# Mode-averaged transmission of a metal–metal interface with a potential step

## Statement

Two free-electron metals with the same electron mass and with Fermi wave numbers $k_1<k_2$ meet at a plane where the potential energy changes abruptly. A *mode* is a state of motion parallel to this plane. It is *open* in a metal if it propagates there at the Fermi energy. Under premises P1–P4 below, the transmission probability averaged with equal weight over the open modes of metal 1 is

$$
\bar T=\frac{k_2^2-k_1^2}{2k_1^2}\left[\frac{x}{2}+\frac{1}{x}-\frac{1}{6x^3}-\frac{4}{3}\right],
\qquad x=\frac{k_2+k_1}{k_2-k_1}. \tag{1}
$$

Two equivalent forms are

$$
\bar T=\frac{4k_1(k_1+2k_2)}{3(k_1+k_2)^2}=1-\frac{2}{3}\eta-\frac{1}{3}\eta^2,
\qquad \eta=\frac1x=\frac{k_2-k_1}{k_2+k_1}. \tag{2}
$$

The mean transmission is therefore fixed by the ratio $k_1/k_2$. For electrons that arrive from the other side, the mean over the open modes of metal 2 is

$$
\bar T'=\frac{k_1^2}{k_2^2}\,\bar T. \tag{3}
$$

With the reservoirs of premise P5, a contact of area $A$ has the two-terminal conductance $G$ given by

$$
\frac{G}{A}=\frac{e^2k_1^2}{2\pi h}\,\bar T=\frac{2e^2}{3\pi h}\,\frac{k_1^3\,(k_1+2k_2)}{(k_1+k_2)^2}. \tag{4}
$$

Here $e>0$ is the elementary charge and $h=2\pi\hbar$ is Planck's constant.

## Premises and conventions

**P1. Electrons.** The electrons are independent and obey the Schrödinger equation with the same mass $m$ in both metals. The Hamiltonian does not act on spin. Modes are counted without spin, and spin enters densities and currents as a factor of 2.

**P2. Interface.** Metal 1 fills $z<0$ and metal 2 fills $z>0$. The potential energy is prescribed: it equals a constant $V_1$ in metal 1 and a constant $V_2$ in metal 2. It does not depend on the position $\mathbf r_\parallel$ along the interface, and there is no further barrier or scatterer.

**P3. Filling.** The temperature is zero. In equilibrium the metals share one Fermi energy $E_F$, with $E_F>V_1>V_2$. Transmission probabilities are evaluated at $E_F$.

**P4. Cross-section.** The cross-section is a square of side $L$ and area $A=L^2$, with periodic boundary conditions in both transverse directions. Sums over modes are taken in the limit $k_1L\to\infty$.

**P5. Reservoirs.** Each metal ends in a reservoir that absorbs outgoing electrons without reflection and fills the incoming states up to its own electrochemical potential. These potentials are $\mu_L$ on the side of metal 1 and $\mu_R$ on the side of metal 2. The conductance is defined in the limit in which $\delta\mu=\mu_L-\mu_R>0$ tends to zero.

A transmission probability is the ratio of the transmitted to the incident probability current normal to the interface. The results hold for the system that these premises define, at any ratio $0<k_1/k_2<1$.

## Proof

### Step 1. Fermi wave numbers and step height

In metal $j$ a plane wave of wave number $k$ has the energy $V_j+\hbar^2k^2/2m$. The Fermi wave numbers are defined by

$$
E_F=V_1+\frac{\hbar^2k_1^2}{2m}=V_2+\frac{\hbar^2k_2^2}{2m}.
$$

Since $V_1>V_2$, they satisfy $k_1<k_2$. Subtracting the two expressions gives the height $U$ of the step,

$$
U=V_1-V_2=\frac{\hbar^2\kappa^2}{2m},\qquad \kappa^2=k_2^2-k_1^2, \tag{5}
$$

where $\kappa$ is taken positive. An electron that crosses from metal 1 into metal 2 gains the kinetic energy $U$.

Far from the interface the occupied states fill a sphere of radius $k_j$. With $2/(2\pi)^3$ states per unit volume of real space and of wave-vector space, the electron density is

$$
n_j=\frac{2}{(2\pi)^3}\,\frac{4\pi k_j^3}{3}=\frac{k_j^3}{3\pi^2}. \tag{6}
$$

The two densities thus determine $k_1$ and $k_2$, and through (5) the step height.

### Step 2. Separation into modes

By P2 the Hamiltonian commutes with translations along the interface. Its eigenfunctions can therefore be chosen as

$$
\psi(\mathbf r_\parallel,z)=\frac{1}{L}\,e^{i\mathbf q\cdot\mathbf r_\parallel}\,\phi(z),
$$

with the same transverse wave vector $\mathbf q$ on both sides. Each $\mathbf q$ labels one mode, and the interface does not couple different modes. By P4 the allowed values are $\mathbf q=(2\pi/L)(l_1,l_2)$, with integers $l_1$ and $l_2$.

Inserting $\psi$ into the Schrödinger equation at the energy $E_F$ gives, in metal $j$,

$$
\phi''(z)+\left(k_j^2-q^2\right)\phi(z)=0,\qquad q=|\mathbf q|. \tag{7}
$$

The solutions are travelling waves when $q<k_j$, so this is the condition for a mode to be open in metal $j$. Because $k_1<k_2$, each mode that is open in metal 1 is also open in metal 2. For such a mode the wave numbers normal to the interface are

$$
a=\sqrt{k_1^2-q^2}\quad\text{in metal 1},\qquad b=\sqrt{k_2^2-q^2}\quad\text{in metal 2}.
$$

The transverse wave number cancels from the difference of their squares:

$$
b^2-a^2=\kappa^2. \tag{8}
$$

Each mode is thus a one-dimensional scattering problem with the same step $U$, and the modes differ in the normal kinetic energy $\hbar^2a^2/2m$ with which they arrive.

### Step 3. Matching at the interface

For a wave of unit amplitude incident from metal 1, with no wave incident from metal 2, the solution of (7) is

$$
\phi(z)=\begin{cases}e^{iaz}+r\,e^{-iaz}, & z<0,\\[2pt] t\,e^{ibz}, & z>0.\end{cases}
$$

Integrate the Schrödinger equation over a thin interval that contains $z=0$. The potential is bounded and the mass is the same on both sides, so the change of $\phi'$ across the interval vanishes with its width. Hence $\phi'$ is continuous, and so is $\phi$. The two conditions read

$$
1+r=t,\qquad a(1-r)=b\,t.
$$

Substituting the first into the second gives $a-b=(a+b)r$, so that

$$
r=\frac{a-b}{a+b},\qquad t=\frac{2a}{a+b}. \tag{9}
$$

### Step 4. Transmission probability of one mode

The probability current along $z$ is $J=(\hbar/m)\,\mathrm{Im}(\phi^*\phi')$. In metal 1,

$$
\phi^*\phi'=ia\left(1-|r|^2\right)+ia\left(r^*e^{2iaz}-r\,e^{-2iaz}\right).
$$

The last bracket is a number minus its complex conjugate, so it is imaginary. Its product with $ia$ is real and does not contribute to $J$. The current in metal 1 is therefore the incident current $\hbar a/m$ minus the reflected current $\hbar a|r|^2/m$. In metal 2 the current is $\hbar b|t|^2/m$.

Dividing the transmitted by the incident current and using (9) gives

$$
T(q)=\frac{b}{a}\,|t|^2=\frac{4ab}{(a+b)^2}=1-\left(\frac{b-a}{b+a}\right)^2. \tag{10}
$$

The last form is $T=1-|r|^2$, which expresses conservation of current. At normal incidence $q=0$, $a=k_1$ and $b=k_2$, so that

$$
T(0)=\frac{4k_1k_2}{(k_1+k_2)^2}=1-\eta^2. \tag{11}
$$

The parameter $\eta$ of (2) is thus the magnitude of the reflection amplitude at normal incidence. At grazing incidence $q\to k_1$, so $a\to0$ while $b\to\kappa$, and $T$ tends to zero.

### Step 5. From the sum over modes to an integral

The allowed vectors $\mathbf q$ form a square lattice with one point per area $(2\pi/L)^2$. The open modes of metal $j$ lie inside a disc of area $\pi k_j^2$. In the limit of P4 their number is

$$
N_j=\frac{A}{(2\pi)^2}\,\pi k_j^2=\frac{Ak_j^2}{4\pi}. \tag{12}
$$

The mean transmission is defined as

$$
\bar T=\frac{1}{N_1}\sum_{|\mathbf q|<k_1}T(q).
$$

The function $T$ is continuous on the closed disc $q\le k_1$, so the sum, multiplied by the area per lattice point, is a Riemann sum that converges to the integral over the disc. Since $T$ does not depend on the direction of $\mathbf q$, the angular integration gives $2\pi$:

$$
\bar T=\frac{4\pi}{Ak_1^2}\,\frac{A}{(2\pi)^2}\int_0^{k_1}T(q)\,2\pi q\,dq=\frac{2}{k_1^2}\int_0^{k_1}T(q)\,q\,dq. \tag{13}
$$

From $a^2=k_1^2-q^2$ it follows that $q\,dq=-a\,da$, and $a$ falls from $k_1$ to 0 as $q$ rises from 0 to $k_1$. Reversing the limits absorbs the minus sign:

$$
\bar T=\frac{1}{k_1^2}\int_0^{k_1}\frac{4ab}{(a+b)^2}\,2a\,da,\qquad b=\sqrt{a^2+\kappa^2}. \tag{14}
$$

### Step 6. Evaluation of the integral

The square root is removed by taking the inverse magnitude of the reflection amplitude as the variable,

$$
u=\frac{b+a}{b-a}=\frac{(a+b)^2}{\kappa^2}.
$$

The second form follows from (8), written as $(b+a)(b-a)=\kappa^2$. Both $a$ and $b$ increase with $a$, so $u$ increases strictly and the substitution is one-to-one. At $a=0$ one has $b=\kappa$ and $u=1$. At $a=k_1$ one has $b=k_2$ and $u=x$, with $x$ as defined in (1).

The definition of $u$ and (8) give $b+a=\kappa\sqrt u$ and $b-a=\kappa/\sqrt u$. Half the difference and half the sum of these are

$$
a=\frac{\kappa}{2}\left(\sqrt u-\frac{1}{\sqrt u}\right),\qquad b=\frac{\kappa}{2}\left(\sqrt u+\frac{1}{\sqrt u}\right).
$$

Squaring the first relation and differentiating it gives

$$
a^2=\frac{\kappa^2}{4}\,\frac{(u-1)^2}{u}=\frac{\kappa^2}{4}\left(u-2+\frac1u\right),\qquad 2a\,da=\frac{\kappa^2}{4}\left(1-\frac{1}{u^2}\right)du. \tag{15}
$$

By (10) the transmission is $T=1-1/u^2$. The same factor thus appears in the transmission and in the measure, and (14) becomes

$$
\bar T=\frac{\kappa^2}{4k_1^2}\int_1^x\left(1-\frac{1}{u^2}\right)^2du.
$$

Expanding the square and integrating term by term,

$$
\int_1^x\left(1-\frac{2}{u^2}+\frac{1}{u^4}\right)du=\left[u+\frac{2}{u}-\frac{1}{3u^3}\right]_1^x=x+\frac2x-\frac{1}{3x^3}-\frac83.
$$

Hence

$$
\bar T=\frac{\kappa^2}{4k_1^2}\left[x+\frac2x-\frac{1}{3x^3}-\frac83\right]. \tag{16}
$$

Taking a factor of 2 out of the bracket and inserting $\kappa^2=k_2^2-k_1^2$ gives (1).

### Step 7. Reduction to the short forms

Over a common denominator, the bracket of (16) factorises:

$$
x+\frac2x-\frac{1}{3x^3}-\frac83=\frac{3x^4-8x^3+6x^2-1}{3x^3}=\frac{(x-1)^3(3x+1)}{3x^3}.
$$

The first relation of (15), taken at $a=k_1$ and $u=x$, gives the prefactor as $\kappa^2/4k_1^2=x/(x-1)^2$. The product is

$$
\bar T=\frac{(x-1)(3x+1)}{3x^2}=1-\frac{2}{3x}-\frac{1}{3x^2},
$$

which is the second form of (2). The definition of $x$ also gives

$$
x-1=\frac{2k_1}{k_2-k_1},\qquad 3x+1=\frac{2(k_1+2k_2)}{k_2-k_1}.
$$

When these are inserted, the factors $(k_2-k_1)^2$ cancel against the one in $x^2$, and the first form of (2) results. Both short forms extend continuously to $k_1=k_2$, where they give $\bar T=1$.

### Step 8. Incidence from metal 2

For a mode with $q<k_1$, reversing the direction of incidence interchanges $a$ and $b$ in Steps 3 and 4. Expression (10) is symmetric under this interchange, so the mode has the same transmission in both directions.

A mode with $k_1<q<k_2$ is open in metal 2 and closed in metal 1. With $\gamma=\sqrt{q^2-k_1^2}$, the bounded solution of (7) is $t'e^{\gamma z}$ for $z<0$ and $e^{-ibz}+r'e^{ibz}$ for $z>0$. The matching conditions are $1+r'=t'$ and $-ib(1-r')=\gamma t'$, and they give

$$
r'=\frac{b-i\gamma}{b+i\gamma},\qquad |r'|=1.
$$

These modes are totally reflected and add nothing to the sum of transmissions. That sum is therefore the same from either side:

$$
N_2\bar T'=N_1\bar T. \tag{17}
$$

With $N_1/N_2=k_1^2/k_2^2$ from (12), this is (3).

### Step 9. Conductance

In one mode of metal 1, the incident states in an interval $da$ have the density $2\,da/2\pi$ per unit length, spin included. They move with the velocity $\hbar^{-1}dE/da$. The product of density and velocity is a particle current $2\,dE/h$, the same for each mode.

At energies below $\mu_R$ the incoming states are filled on both sides. The symmetry found in Step 8 holds at each energy, so the opposite flows cancel. Between $\mu_R$ and $\mu_L$ the states incident from metal 1 are filled and those incident from metal 2 are empty. To first order in $\delta\mu$ the electric current has the magnitude

$$
I=\frac{2e}{h}\,\delta\mu\sum_{|\mathbf q|<k_1}T(q)=\frac{2e}{h}\,N_1\bar T\,\delta\mu.
$$

Division by the voltage $\delta\mu/e$ gives the Landauer formula $G=(2e^2/h)N_1\bar T$. With (12) it becomes

$$
\frac GA=g_1\bar T=g_2\bar T',\qquad g_j=\frac{2e^2}{h}\,\frac{N_j}{A}=\frac{e^2k_j^2}{2\pi h}. \tag{18}
$$

Here $g_j$ is the Sharvin conductance per unit area of metal $j$, the value for full transmission of all its open modes. Inserting (2) gives (4), which completes the proof.

## Consequences

### Bounds

From (2), $d\bar T/d\eta=-\tfrac23(1+\eta)$ is negative. The mean transmission therefore falls steadily from 1 at $\eta=0$ to 0 at $\eta=1$. Subtracting (2) from (11) gives

$$
T(0)-\bar T=\tfrac23\,\eta\,(1-\eta)>0\qquad(0<\eta<1).
$$

The mean lies below the transmission at normal incidence for each step height.

### Weak step

For $\eta\to0$ the mean reflection probability $1-\bar T=\tfrac23\eta+\tfrac13\eta^2$ is of first order in $\eta$, whereas the reflection probability at normal incidence, $\eta^2$, is of second order.

The modes near grazing incidence supply a first-order term. By (14) the modes are distributed uniformly in $a^2$. For $\kappa<k_1$, those with $a<\kappa$ therefore make up the fraction

$$
\frac{\kappa^2}{k_1^2}=\frac{4\eta}{(1-\eta)^2}
$$

of all open modes of metal 1. They have $u<(1+\sqrt2)^2$, so each is reflected with a probability above $(1+\sqrt2)^{-4}$, however small the step is. A fraction of order $\eta$ of the modes thus keeps a reflection probability of order unity.

### Strong step

In terms of $s=k_1/k_2$, equation (2) and its expansion for $s\to0$ are

$$
\bar T=\frac{4s(2+s)}{3(1+s)^2}=\frac83\,s-4s^2+O(s^3).
$$

Since $T(0)=4s/(1+s)^2$, the ratio $\bar T/T(0)$ tends to $2/3$ in this limit.

The mean $\bar T$ stays below $T(0)$ for all $0<s<1$ and reaches 1 with a finite slope, whereas $T(0)$ levels off, as the plot of (2) and (11) against $s$ shows. The mean from the other side, $\bar T'=s^2\bar T$, lies lower still, because the modes with $k_1<q<k_2$ are totally reflected. The vertical line marks the ratio $s$ = 0.693 of the Ag/Al model treated below.

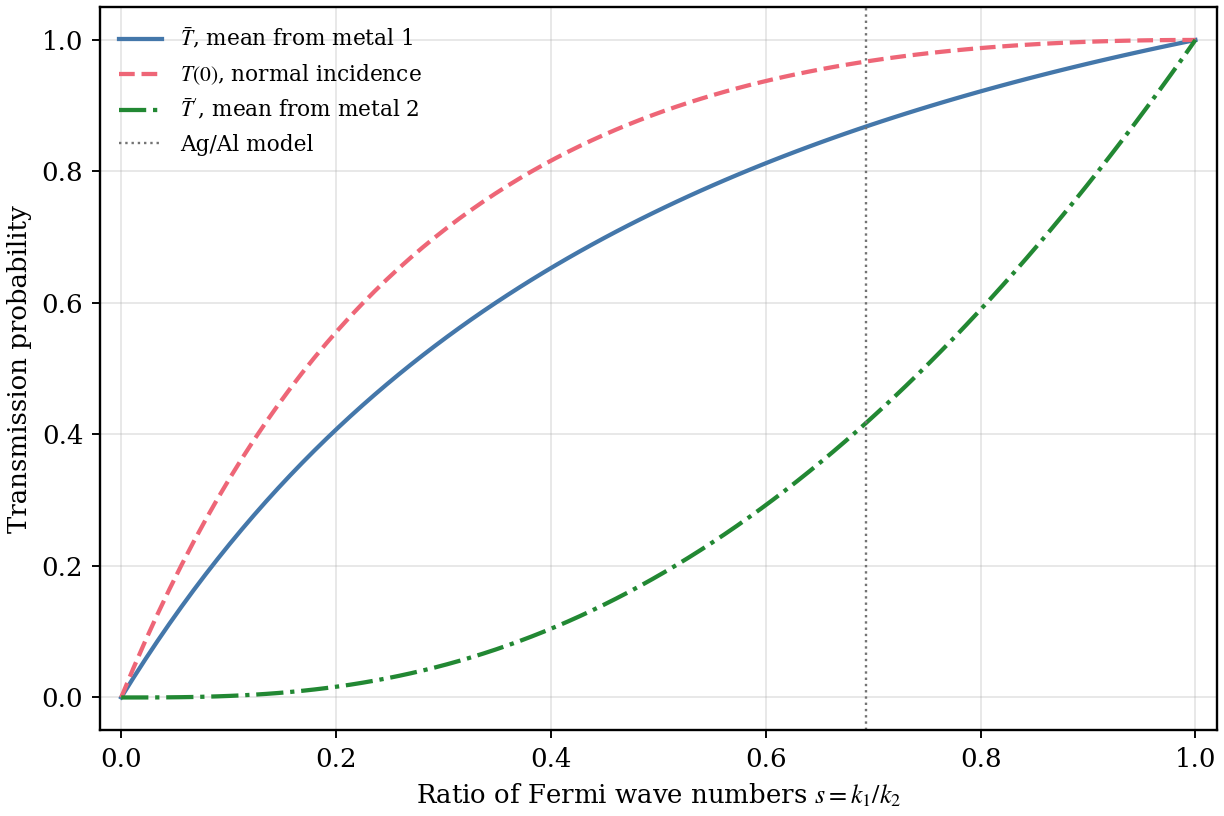

### Resistance assigned to the interface

By (18), the two-terminal resistance $1/G$ keeps the value $1/(Ag_1)$ when the step is removed. A resistance that vanishes with the step is obtained from the following convention. Let $f_j$ be the occupation of the states between $\mu_R$ and $\mu_L$ in metal $j$, averaged with equal weight over its open modes and over both directions of travel. Assign to that metal the potential $\mu_j=\mu_R+f_j\,\delta\mu$, and define the interface resistance as $R_i=(\mu_1-\mu_2)/(eI)$.

In metal 1 the states moving towards the interface have occupation 1, and those moving away have the mean occupation $1-\bar T$. In metal 2 the states moving towards the interface are empty, and those moving away have the mean occupation $N_1\bar T/N_2$, which equals $\bar T'$ by (17). Hence

$$
f_1=1-\frac{\bar T}{2},\qquad f_2=\frac{\bar T'}{2}.
$$

The definition gives $R_i=(f_1-f_2)/G$, and with (18)

$$
AR_i=\frac{1}{g_1\bar T}-\frac12\left(\frac1{g_1}+\frac1{g_2}\right). \tag{19}
$$

This is the two-terminal resistance less half the Sharvin resistance of each metal, all multiplied by the area. It vanishes for $k_1=k_2$. It is positive for $k_1<k_2$, because then $\bar T<1$ and $g_2>g_1$.

## Numerical illustration: a free-electron model of an Ag/Al contact

Let metal 1 stand for Ag and metal 2 for Al, and let $m$ be the free-electron mass. The model has an assumed atomic density of 60 nm⁻³ in both metals, with an assumed number of conduction electrons per atom of 1 in metal 1 and 3 in metal 2. All values below rest on these assumed parameters and belong to the model.

Equations (6) and (18) give the properties of the two metals.

| Quantity | Metal 1 (Ag model) | Metal 2 (Al model) |
|---|---|---|
| Electron density $n_j$ (nm⁻³) | 60 | 180 |
| Fermi wave number $k_j$ (nm⁻¹) | 12.11 | 17.47 |
| Kinetic energy $E_F-V_j$ (eV) | 5.59 | 11.62 |
| Sharvin value $1/g_j$ (Ω m²) | 1.11 × 10⁻¹⁵ | 5.32 × 10⁻¹⁶ |

By (5) the step height is 6.04 eV. The ratio $k_2/k_1$ is 1.442, so that $x$ is 5.522 and $\eta$ is 0.1811. In (1) the prefactor is 0.5400 and the bracket is 1.608. Their product is the mean transmission per mode of metal 1,

$\bar T$ = **0.8683**.

Numerical integration of (13) with the transmission (10) gives 0.8683. The next table lists the values of (10) against $q^2/k_1^2$, which is the fraction of the open modes of metal 1 whose transverse wave number lies below $q$.

| $q^2/k_1^2$ | 0 | 1/4 | 1/2 | 3/4 | 9/10 | 1 |
|---|---|---|---|---|---|---|
| $T(q)$ | 0.967 | 0.952 | 0.922 | 0.844 | 0.699 | 0 |

The mean reflection probability is 0.132, which is 4.01 times the value 0.0328 at normal incidence. Of the open modes of metal 2, the fraction 0.519 is closed in metal 1 and totally reflected, and (3) gives a mean transmission $\bar T'$ of 0.417.

By (4) the two-terminal resistance times the area, $A/G$, is 1.27 × 10⁻¹⁵ Ω m². The part $AR_i$ that (19) assigns to the interface is 4.55 × 10⁻¹⁶ Ω m². For a square contact of side 20 nm, the formulas of the limit P4 give 4670 open modes in metal 1, a two-terminal resistance of 3.18 Ω and an interface resistance of 1.14 Ω.